\section*{Low-temperature stiffness of a misoriented step}

\subsection*{Statement and conventions}

\paragraph{The result.}
A step of monatomic height on the (001) face of a Kossel crystal runs at a mean angle $\theta$ to a close-packed row, with $0<\theta<\pi/2$ and slope $m=\tan\theta$. Let $a$ be the lattice constant, $T$ the temperature, $k$ Boltzmann's constant and $\varepsilon$ the kink energy. To leading order for $\varepsilon/kT\to\infty$ at fixed $m$, the stiffness of the step is
\begin{equation}\label{eq:result}
B_0=\frac{kT}{a}\,\frac{(1+m^2)^{3/2}}{m+m^2},
\end{equation}
which does not contain $\varepsilon$. The first route below obtains it from the number of step configurations, the second from the mean-square wandering of the step.

\paragraph{What a step costs.}
The Kossel crystal is a rigid simple cubic lattice in which each pair of nearest neighbours has the energy $-\phi$. Let $N_a$ atoms form a partial layer on a complete one. Seen from above, the edge of this layer consists of links of length $a$, each separating a filled site from an empty one. Each atom has one bond downward and four lateral neighbour sites, so the number $N_b$ of lateral bonds and the number $N_\ell$ of links obey $4N_a=2N_b+N_\ell$. The energy of the layer is
\begin{equation}\label{eq:energy}
E=-\phi\,(N_a+N_b)=-3\phi N_a+\varepsilon N_\ell,\qquad \varepsilon=\phi/2 .
\end{equation}
Let the layer exchange atoms with a reservoir at the chemical potential $\mu=-3\phi$, the energy per atom of the bulk crystal. The first term then cancels in $E-\mu N_a$, and a configuration has the weight $e^{-wN_\ell}$, where $w=\varepsilon/kT$. A unit kink in a close-packed step adds one link, which identifies $\varepsilon$ as the kink energy.

\paragraph{What the stiffness measures.}
Take $x$ along the close-packed row and $y$ across it. Let $\beta(\theta)$ be the free energy per unit length of a long step, and let primes denote derivatives with respect to $\theta$. The stiffness is defined as $B=\beta+\beta''$. The free energy per unit length of the projection on the $x$ axis is $f(m)=\beta/\cos\theta$. Since $d\theta/dm=\cos^2\theta$,
\begin{equation}\label{eq:proj}
\frac{df}{dm}=\beta\sin\theta+\beta'\cos\theta,\qquad
\frac{d^2f}{dm^2}=B\cos^3\theta .
\end{equation}
Now let the slope deviate by a small, slowly varying $\delta m(x)$ while the ends stay fixed. In $\int f\,dx$ the term linear in $\delta m$ integrates to zero. With $\delta m=\delta\theta/\cos^2\theta$ and $dx=\cos\theta\,d\ell$, where $\ell$ is the distance along the mean direction, the quadratic term is
\begin{equation}\label{eq:bend}
\delta F=\frac12\int B\cos^3\theta\,(\delta m)^2\,dx=\frac12\int B\,(\delta\theta)^2\,d\ell .
\end{equation}
Thus $\beta$ is the cost of making more step, and $B$ sets the cost of bending it.

\subsection*{First route: counting staircases}

\paragraph{Which paths compete.}
Fix the ends of the step at $(0,0)$ and $(Na,Ma)$, with $M/N=m$. A shortest path between them is a staircase of $N$ links in the $+x$ direction and $M$ links in the $+y$ direction. Each backward link must be made up by an extra forward link, so a path with $j$ backward links has $N+M+2j$ links, and its weight is smaller by $e^{-2jw}$. There are at most $4^n$ paths of $n$ links. The sum over $j\ge1$ therefore converges at large $w$, and its share of the partition function tends to zero as $w\to\infty$ at fixed $N$ and $M$. This route keeps the shortest paths, which all have the energy $\varepsilon(N+M)$.

\paragraph{From the count to the free energy.}
A staircase is specified by choosing which $M$ of its $N+M$ links point along $y$. The number of staircases and their free energy are
\begin{equation}\label{eq:count}
W=\frac{(N+M)!}{N!\,M!},\qquad F=\varepsilon(N+M)-kT\ln W .
\end{equation}
In Stirling's formula $\ln n!=n\ln n-n+O(\ln n)$ the linear terms of the three factorials cancel, leaving
\begin{equation}\label{eq:stirling}
\ln W=(N+M)\ln(N+M)-N\ln N-M\ln M+O(\ln N).
\end{equation}
Write $c=\cos\theta$ and $s=\sin\theta$. If $L$ is the distance between the ends, then $N=cL/a$ and $M=sL/a$. The terms in $\ln(L/a)$ cancel, because their coefficient is proportional to $(c+s)-c-s$. Dividing $F$ by $L$ and letting $L\to\infty$ removes the remainder and gives
\begin{equation}\label{eq:beta}
\beta=\frac{\varepsilon}{a}\,(c+s)-\frac{kT}{a}\,g,\qquad
g=(c+s)\ln(c+s)-c\ln c-s\ln s .
\end{equation}

\paragraph{Why the kink energy drops out.}
The function $c+s$ equals minus its own second derivative, so the energy term of Eq.~\eqref{eq:beta} contributes nothing to $\beta+\beta''$. In terms of paths, the energy $\varepsilon(N+M)$ is fixed by the end points, and bending a staircase into another staircase rearranges its links without adding any. The bending changes the number of available arrangements, so the stiffness is entropic. The argument needs $0<\theta<\pi/2$: over the full circle the energy term is $\varepsilon(|c|+|s|)/a$, which has cusps at the close-packed directions.

\paragraph{Differentiating the entropy.}
Each term of $g$ has the form $u\ln u$, with $u=c+s$, $c$ or $s$, and each of these obeys $u''=-u$. For such a function
\begin{equation}\label{eq:ulnu}
u\ln u+(u\ln u)''=u\ln u+u''(\ln u+1)+\frac{u'^2}{u}=\frac{u'^2}{u}-u .
\end{equation}
The three terms $-u$ cancel when combined with the signs they have in $g$. What remains is
\begin{equation}\label{eq:gpp}
g+g''=\frac{(c-s)^2}{c+s}-\frac{s^2}{c}-\frac{c^2}{s}
=\frac{sc\,(c-s)^2-(c+s)(c^3+s^3)}{sc\,(c+s)} .
\end{equation}
With $(c\pm s)^2=1\pm2sc$ and $c^3+s^3=(c+s)(1-sc)$, the numerator is $sc(1-2sc)-(1+2sc)(1-sc)=-1$. Hence
\begin{equation}\label{eq:angle}
B_0=-\frac{kT}{a}\,(g+g'')=\frac{kT}{a\,sc\,(c+s)} .
\end{equation}
Substituting $s=mc$ and $c=(1+m^2)^{-1/2}$ turns $sc(c+s)$ into $(m+m^2)/(1+m^2)^{3/2}$, which proves Eq.~\eqref{eq:result}.

\paragraph{The symmetry hidden in the slope form.}
Equation~\eqref{eq:angle} is unchanged when $s$ and $c$ are exchanged. Therefore $B_0(m)=B_0(1/m)$, as the mirror line along the lattice diagonal requires. Both $sc$ and $c+s$ are largest on that diagonal, so the stiffness has its minimum, $\sqrt2\,kT/a$, at $m=1$.

\subsection*{Second route: the wandering of the step}

\paragraph{Independent jumps.}
Divide the surface into $N$ columns of width $a$ along $x$. Assume that each column contains one link parallel to $x$, so that the step has no overhangs; this is the solid-on-solid (SOS) premise. At the end of column $i$ the step jumps by $n_ia$ along $y$, where $n_i$ is any integer, positive, negative or zero. Then
\begin{equation}\label{eq:sos}
N_\ell=\sum_{i=1}^{N}\bigl(1+|n_i|\bigr),\qquad Y=a\sum_{i=1}^{N}n_i ,
\end{equation}
where $Y$ is the displacement of the far end over the projected length $X=Na$. The temperature is kept finite until the last stage of this route.

\paragraph{A force sets the slope.}
Fixing $Y$ would couple the jumps. Instead, leave the far end free and pull it along $y$ with a force $P$. This multiplies each weight by $e^{PY/kT}$, a factor that is common to all configurations with the same $Y$ and so leaves their relative weights unchanged. With $h=Pa/kT$ and $|h|<w$, the jumps are independent and each has the distribution
\begin{equation}\label{eq:dist}
p(n)=\frac{e^{-w|n|+hn}}{G},\qquad
G=1+\frac{e^{h-w}}{1-e^{h-w}}+\frac{e^{-h-w}}{1-e^{-h-w}}
=\frac{\sinh w}{\cosh w-\cosh h}.
\end{equation}
The two fractions in the middle are the geometric series for positive and negative $n$. The mean jump is the slope, and it and the variance $\sigma^2$ of a jump are the first and second derivatives of $\ln G$ with respect to $h$:
\begin{equation}\label{eq:moments}
m=\frac{\sinh h}{\cosh w-\cosh h},\qquad
\sigma^2=\frac{\cosh h}{\cosh w-\cosh h}+m^2 .
\end{equation}
As $h$ rises from $0$ to $w$, the slope rises from zero without bound, so each $m>0$ belongs to one force.

\paragraph{Eliminating the force.}
Put $C=\cosh w$, $S=\sinh w$ and $r=1/(C-\cosh h)$. Then $\cosh h=C-1/r$ and $\sinh h=m/r$, and the identity $\cosh^2h-\sinh^2h=1$ becomes a quadratic equation:
\begin{equation}\label{eq:r}
S^2r^2-2Cr+1-m^2=0,\qquad r=\frac{C+\sqrt{1+m^2S^2}}{S^2}.
\end{equation}
The larger root is required, because $\cosh h\ge1$ implies $r\ge1/(C-1)=(C+1)/S^2$. Equation~\eqref{eq:moments} reads $\sigma^2=Cr-1+m^2$. Inserting $r$ and using $C^2=1+S^2$ gives
\begin{equation}\label{eq:var}
\sigma^2=m^2+t+\sqrt{(1+t)(m^2+t)},\qquad t=\frac{1}{\sinh^2w}.
\end{equation}
Variances of independent jumps add, so the deviation $\delta Y=Y-mX$ has the mean square
\begin{equation}\label{eq:walk}
\langle\delta Y^2\rangle=Na^2\sigma^2=Xa\,\sigma^2 .
\end{equation}

\paragraph{From wandering to stiffness.}
For a long step the same end displacement is governed by the free energy $Xf(Y/X)-PY$. Its minimum lies at $df/dm=P$. By Eq.~\eqref{eq:proj}, the quadratic term about this minimum is $B\cos^3\theta\,\delta Y^2/2X$. The fluctuations of $\delta Y$ are thus of order $X^{1/2}$, and the cubic term, proportional to $\delta Y^3/X^2$, vanishes as $X^{-1/2}$. Equipartition assigns $kT/2$ to the quadratic term, so that
\begin{equation}\label{eq:equi}
\langle\delta Y^2\rangle=\frac{kT\,X}{B\cos^3\theta}.
\end{equation}
Comparison with Eq.~\eqref{eq:walk} gives the stiffness of the SOS step at any temperature:
\begin{equation}\label{eq:Bsos}
B_{\mathrm{SOS}}=\frac{kT}{a}\,\frac{(1+m^2)^{3/2}}{\sigma^2}.
\end{equation}
For $w\to\infty$ at fixed $m>0$, the parameter $t$ tends to zero and Eq.~\eqref{eq:var} gives $\sigma^2\to m+m^2$. This proves Eq.~\eqref{eq:result} a second time.

\paragraph{Where the power 3/2 comes from.}
The displacement normal to the mean direction is $\zeta=\delta Y\cos\theta$, and the distance along that direction is $L=X/\cos\theta$. Equation~\eqref{eq:equi} is therefore the same as
\begin{equation}\label{eq:normal}
\langle\zeta^2\rangle=\frac{kT\,L}{B}.
\end{equation}
Of the three factors $1/\cos\theta=(1+m^2)^{1/2}$, two convert the squared displacement and one converts the length. With $B=B_0$ the temperature cancels, and $\langle\zeta^2\rangle=aL\,sc\,(c+s)$. In equilibrium a misoriented step thus keeps a finite wandering as $T\to0$.

\paragraph{Where the term $m^2$ comes from.}
For $w\to\infty$, Eq.~\eqref{eq:r} gives $rS\to1+m$. Since $e^h=C+(m-1)/r$, it follows that $e^{h-w}\to q=m/(1+m)$. The force thus compensates the kink energy up to a term of order $kT$. Negative jumps lose their weight, $G\to1+m$, and the distribution becomes geometric:
\begin{equation}\label{eq:geom}
p(n)\to(1-q)\,q^n\quad(n\ge0),\qquad \sigma^2\to\frac{q}{(1-q)^2}=m+m^2 .
\end{equation}
Jumps of two or more units keep the probability $q^2$, because one jump of $n$ units costs as much energy as $n$ unit jumps. Restricting the jumps to $0$ and $1$, for $m<1$, would give the variance $m-m^2$ and a stiffness too large by the factor $(1+m)/(1-m)$.

\subsection*{What each route assumes}

\paragraph{Premises of both.}
The lattice is rigid, and its energy consists of nearest-neighbour bonds that do not depend on temperature. This makes the energy a function of the number of links, Eq.~\eqref{eq:energy}, whatever the number of corners. The step is a single chain of links, with no neighbouring steps and no adatoms or vacancies on the terraces. It is in equilibrium with its reservoir, so no net growth takes place. The stiffness refers to lengths that contain many links of both directions, $N\gg1$ and $mN\gg1$.

\paragraph{Premises of the counting.}
The first route discards all backward links, along $x$ and along $y$ alike. It takes $w\to\infty$ first and the length to infinity afterwards. It treats the two axes equally, uses no theory of fluctuations, and yields $\beta$ as well as $B$. Since the discarded paths never enter, it supplies no correction for finite $w$.

\paragraph{Premises of the wandering argument.}
The second route discards backward links along $x$ and keeps those along $y$. It uses equipartition for the end of a long step, and needs neither Stirling's formula nor an explicit $\beta(\theta)$. It takes the length to infinity first and $w\to\infty$ afterwards. The two orders describe different ensembles. By Eq.~\eqref{eq:dist}, the probability of a negative jump at large $w$ is $e^{-2w}/(qG)=e^{-2w}/m$ to leading order, so a step much longer than $m\,e^{2w}$ columns contains many of them. The agreement of the routes shows that, for a step without overhangs, both orders give the same stiffness.

\paragraph{How low the temperature must be.}
Within the SOS premise the error of Eq.~\eqref{eq:result} can be bounded. The square of $m+t(1+m^2)/2m$ exceeds $(1+t)(m^2+t)$ by $t^2(1-m^2)^2/4m^2$, which is not negative. Using this in Eq.~\eqref{eq:var} gives $\sigma^2\le m+m^2+t(1+m)^2/2m$, and hence
\begin{equation}\label{eq:bound}
0<\Delta\equiv\frac{B_0}{B_{\mathrm{SOS}}}-1\le\frac{1+m}{2m^2\sinh^2w}.
\end{equation}
The condition $2m^2\sinh^2w\gg1+m$ is therefore sufficient, and it involves the slope as well as the temperature. For $m\to0$ at fixed $w$, $B_0$ diverges as $kT/am$, whereas Eqs.~\eqref{eq:var} and \eqref{eq:Bsos} give the finite close-packed value
\begin{equation}\label{eq:cp}
B_{\mathrm{cp}}=\frac{2kT}{a}\sinh^2\frac{w}{2}.
\end{equation}
On a close-packed step the kinks have to be excited thermally, and $\varepsilon$ enters exponentially. On a misoriented step the slope supplies them.

\paragraph{A model layer.}
Take an epitaxial layer with the Kossel structure and an assumed lattice constant of 0.3~nm, at $T=450$~K, with a step of slope $m=0.3$, that is, $\theta=16.7^\circ$. Equation~\eqref{eq:result} gives $B_0=2.92\,kT/a$, or 0.3772~eV/nm. By Eq.~\eqref{eq:bound}, $\Delta$ is at most 0.131\,\% at this slope for all $w\ge5$. The table lists the model's values for three assumed kink energies, with $\beta$ from Eq.~\eqref{eq:beta}; $\beta$ and the stiffnesses are in eV/nm, and $\Delta$ is in parts per million (ppm).

\begin{center}
\begin{tabular}{cccccc}
$\varepsilon$ (eV) & $w$ & $\beta$ & $B_{\mathrm{SOS}}$ & $\Delta$ & $B_{\mathrm{cp}}$ \\
\hline
0.20 & 5.16 & 0.743 & 0.3768 & 960 & 11.1 \\
0.25 & 6.45 & 0.951 & 0.3771 & 73 & 40.6 \\
0.30 & 7.74 & 1.16 & 0.3772 & 5.5 & 148 \\
\end{tabular}
\end{center}

From the first row to the last, $\beta$ grows by a factor of 1.56 and $B_{\mathrm{cp}}$ by a factor of 13.3, while the stiffness of the misoriented step changes by 0.095\,\%. Over $L=100$~nm, Eq.~\eqref{eq:normal} with $B=B_0$ gives a root-mean-square wandering of 3.2~nm for each of the three kink energies.

The slope $m$ is varied in the figure, which compares $B_0$ with $B_{\mathrm{SOS}}$ for the same three kink energies at $T=450$~K and $a=0.3$~nm. At large slopes, including the value $m=0.3$ of the table, all three curves merge with $B_0$. Toward the close-packed direction $B_0$ keeps rising as $kT/am$, while each SOS curve levels off at its own $B_{\mathrm{cp}}$; the larger the kink energy, the smaller the slope down to which $B_0$ holds.

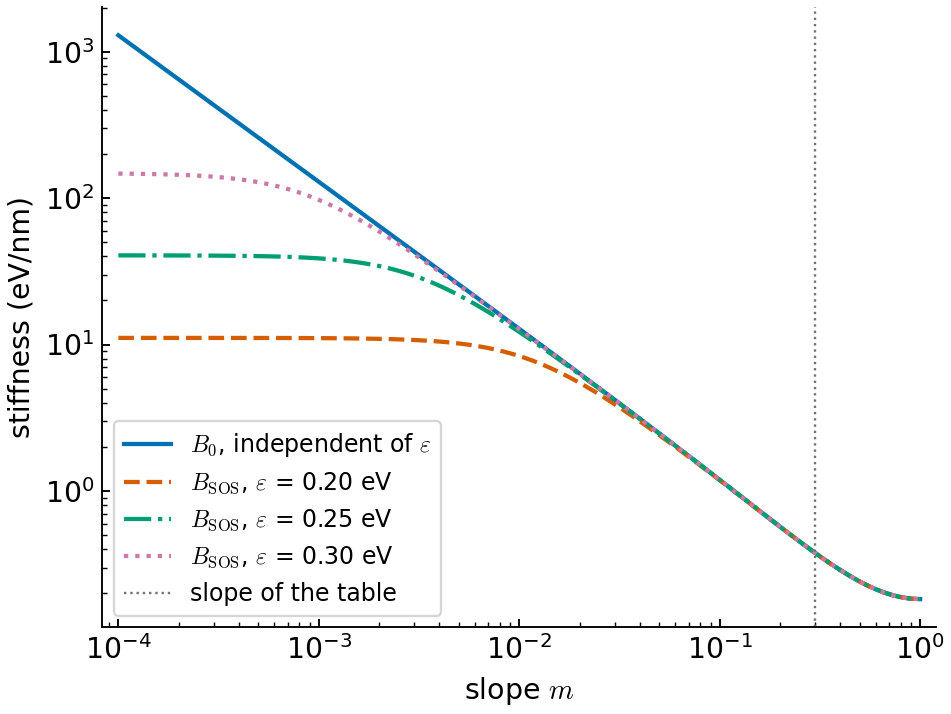

\paragraph{What depends on the choice of columns.}
With the columns laid along the other axis, the same step has the slope $1/m$, and the SOS premise discards the other family of backward links. For the first row of the table, Eq.~\eqref{eq:var} then gives $\Delta=26$~ppm in place of 960~ppm. The correction $\Delta$ thus belongs to the SOS model with a stated axis, while the limit $B_0$ is the same for both choices.